Breakdown of the f-sum rule for P = −iGG with a dressed G

Conventions

Take zero temperature and ħ = 1. Energies are measured from the chemical potential μ, so the Fermi function f(x) is 1 for x < 0 and 0 for x > 0. A single band ε_k has translation and inversion symmetry, and the interaction depends on the densities alone. The Green's function G_k is spin independent. Its spectral function A_k(x) ≥ 0 has unit norm, a finite first moment and no δ peak at x = 0. The occupation per spin is n_k = ∫ f(x)A_k(x) dx.

The density operator is ρ_q = Σ_kσ c†_(k+q,σ) c_(k,σ), so ρ_0 is the electron number N. The retarded form of the bubble P = −iGG, summed over spin and not divided by the volume, is

P(q,ω) = 2 Σ_k ∫∫ dx dy A_k(x) A_(k+q)(y) [f(x) − f(y)]/(ω + x − y),  (1)

where ω carries an infinitesimal positive imaginary part. Its first moment is

M(q) = −(1/π) ∫₀^∞ ω Im P(q,ω) dω.

The same moment of the true density response χ obeys the f-sum rule

M_f(q) = ½⟨[ρ_q†, [H, ρ_q]]⟩ = 2 Σ_k n_k (ε_(k+q) − ε_k),  (2)

which equals Nq²/(2m*) for ε_k = k²/(2m*). A uniform potential couples to N, and [H, N] = 0, so χ(0,ω) = 0.

Statement

(a) The bubble responds to a uniform potential, with M(0) > 0, as soon as one A_k has weight on both sides of μ.

(b) If the self-energy tends to a k-independent constant at high frequency, then

M(q) = M_f(q) + M(0),  (3)

with M_f evaluated from the occupations of G. The excess is the same at every q.

(c) A transition between quasiparticle poles carries the factor Z_k Z_(k+q), the product of their weights. This is Z² for equal weights.

(d) Take the half-filled Hubbard dimer with hopping t > 0 and repulsion U > 0, and let Δ = √(U² + 16t²). The bubble of its true Green's function has

P(0,ω) = 2U²/[Δ(ω² − Δ²)],  M(0) = U²/Δ.  (4)

Proof of the general statements

For ω > 0 the imaginary part of (1) comes from x < 0 < y, so

M(q) = 2 Σ_k ∫_(x<0) dx ∫_(y>0) dy (y − x) A_k(x) A_(k+q)(y).  (5)

At q = 0 the integrand is non-negative, y − x is positive, and orbital k contributes the total weight 2n_k(1 − n_k). Thus M(0) vanishes if and only if every n_k is 0 or 1. This proves (a). A quasiparticle on one side of μ and a satellite on the other suffice.

Define m_k = ∫ x A_k(x) dx and e_k = ∫ f(x) x A_k(x) dx. Then (5) reads

M(q) = 2 Σ_k [n_k (m_(k+q) − e_(k+q)) − (1 − n_(k+q)) e_k].

The substitution k → −k − q and inversion symmetry give Σ_k n_k e_(k+q) = Σ_k n_(k+q) e_k. These two terms cancel, leaving

M(q) = 2 Σ_k n_k (m_(k+q) − m_k) + 2 Σ_k (n_k m_k − e_k).  (6)

The second sum is M(0). Under the premise of (b), the high-frequency expansion of the Dyson equation gives m_k = ε_k + constant. The first sum is then (2), which proves (3).

Finally, insert poles Z_k δ(x − ξ_k) with ξ_k < 0 < ξ_(k+q) into (1). They give a line at ξ_(k+q) − ξ_k of weight 2Z_k Z_(k+q), against 2 for undressed poles. This proves (c).

Green's function of the dimer

The Hamiltonian is

H = −t Σ_σ (c†_1σ c_2σ + c†_2σ c_1σ) + U Σ_i (n_i↑ − ½)(n_i↓ − ½),

and particle-hole symmetry puts half filling at μ = 0. The bonding orbital b = (c_1 + c_2)/√2 has k = 0 and energy −t. The antibonding orbital a = (c_1 − c_2)/√2 has k = π and energy +t. The two density operators are ρ_0 = n_1 + n_2 and ρ_π = n_1 − n_2.

For N = 2 the triplet lies at −U/2 and the odd singlet at +U/2. The even singlets |b↑b↓⟩ and |a↑a↓⟩ have diagonal energies −2t and +2t and are coupled by U/2. The ground state has energy −Δ/2 and reads

|0⟩ = √Z |b↑b↓⟩ − √(1 − Z) |a↑a↓⟩,

Z = ½(1 + 4t/Δ),  Z(1 − Z) = U²/(4Δ²).

For N = 1 and N = 3 the interaction term vanishes and the energies are ∓t. Removing a b electron acts on the first component of |0⟩ and leaves the energy −t. Adding one acts on the second component and gives the energy +t. Hence

A_b(x) = Z δ(x − t + Δ/2) + (1 − Z) δ(x − t − Δ/2),  A_a(x) = A_b(−x).  (7)

Since Δ > 4t, each orbital has a quasiparticle on one side of μ and a satellite on the other.

Bubble of the dimer

Write D(s) = 1/(ω − s) − 1/(ω + s) = 2s/(ω² − s²). A term wD(s) in P contributes ws to M.

At q = 0 a pole paired with itself drops out of (1), because f(x) − f(y) = 0. The quasiparticle paired with the satellite of the same orbital gives a transition at Δ. Two orbitals and two spins yield

P(0,ω) = 4Z(1 − Z) D(Δ),

which is (4) and proves (d).

At q = π, quasiparticle pairs with quasiparticle and satellite with satellite:

P(π,ω) = 2Z² D(Δ − 2t) + 2(1 − Z)² D(Δ + 2t).  (8)

The first term shows the factor Z² of (c). The moment is

M(π) = 2Z²(Δ − 2t) + 2(1 − Z)²(Δ + 2t) = Δ.

For the true response, ρ_π takes |0⟩ to the odd singlet with weight 2(√Z − √(1 − Z))² = 2(1 − U/Δ). Therefore

χ(π,ω) = 2(1 − U/Δ) D((Δ + U)/2),  M_f(π) = 16t²/Δ.

This agrees with (2), which gives 4t(2Z − 1). The excess is Δ − 16t²/Δ = U²/Δ = M(0), as (3) requires.

The same defect after one GW step

Treat U as a spin-independent on-site interaction. The Hartree term U and the exchange term −U/2 then cancel the one-body term −U/2 contained in H. Start from G₀ with poles at ∓t, whose bubble is P₀(0,ω) = 0 and P₀(π,ω) = 2D(2t).

On two sites the screened interaction is W = U/(1 − UP₀/2). It equals U at q = 0 and U + (2tU²/Ω)D(Ω) at q = π, where Ω² = 4t(t + U). The frequency-dependent part of Σ = iG₀W, averaged over the two values of q, is

Σ_b(z) = g²/(z − E),  g² = tU²/Ω,  E = t + Ω,  (9)

with z a complex frequency. The dressed functions are G_b(z) = 1/[z + t − Σ_b(z)] and G_a(z) = −G_b(−z).

The poles x₊ and x₋ of G_b solve (x + t)(x − E) = g². Their product −tE − g² is negative, so they lie on opposite sides of μ. Their separation is S = √((E + t)² + 4g²), and the product of their weights is g²/S². The bubble that enters the second pass of the self-consistency cycle therefore has

P(0,ω) = (4g²/S²) D(S),  M(0) = 4g²/S > 0.  (10)

The true Green's function (7) has the same form, with g = U/2, E = 3t and S = Δ.

Cancellation by the vertex

At q = 0 the Ward identity fixes the vertex as Γ_k(z′,z) = [G_k⁻¹(z′) − G_k⁻¹(z)]/(z′ − z). Then

G_k(z′) Γ_k(z′,z) G_k(z) = [G_k(z) − G_k(z′)]/(z′ − z).

At fixed imaginary z′ − z ≠ 0, the integral of this expression along the imaginary z axis vanishes by a shift of variable. Thus −iGGΓ gives no uniform response. For a self-energy of the form (9),

Γ_b(z′,z) = 1 + g²/[(z′ − E)(z − E)].

The pole equation gives (x₊ − E)(x₋ − E) = −g², so Γ_b(x₊,x₋) = 0. The vertex vanishes on the transition that the bubble counts with Γ = 1.

Numbers

Assume a model dimer with t = 1 eV and three assumed values of U. Energies and moments are in eV. The last column uses (10) with the GW parameters (9); the other columns use the true G.

| U | Z | Z² | M(0) | M_f(π) | M(π) | M(0), one GW step |
|---|---|---|---|---|---|---|
| 2 | 0.947 | 0.897 | 0.894 | 3.58 | 4.47 | 0.787 |
| 4 | 0.854 | 0.729 | 2.83 | 2.83 | 5.66 | 1.91 |
| 8 | 0.724 | 0.524 | 7.16 | 1.79 | 8.94 | 4.13 |

The relative excess at q = π is M(0)/M_f(π) = (U/4t)², so at U = 4t the bubble gives twice the f-sum value. At that coupling the static uniform response is P(0,0) = −2U²/Δ³ = −0.177 eV⁻¹. For a potential energy V = 10 meV on both sites, the bubble predicts δN = P(0,0)V = −0.00177 in a system whose electron number is conserved.

The bubble's moment M(π) = Δ rises with U while the f-sum value M_f(π) = 16t²/Δ falls, so the two curves, drawn for the dimer with t = 1 eV, meet only at U = 0. Their difference is the uniform moment M(0) of the true G, which crosses M_f(π) at U = 4t. The M(0) obtained after one GW step is smaller at strong coupling, but it too is positive for every U > 0.

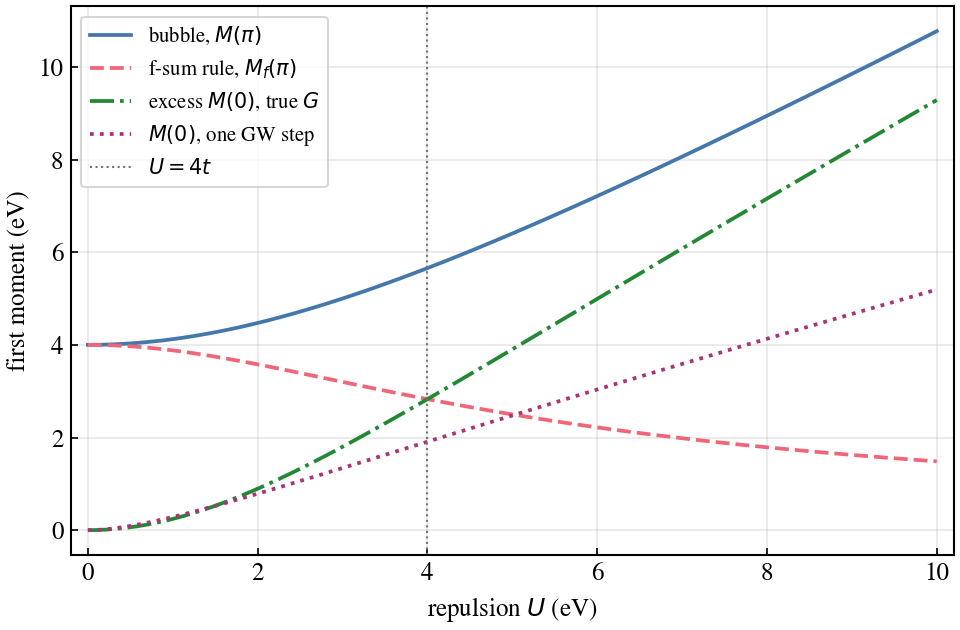

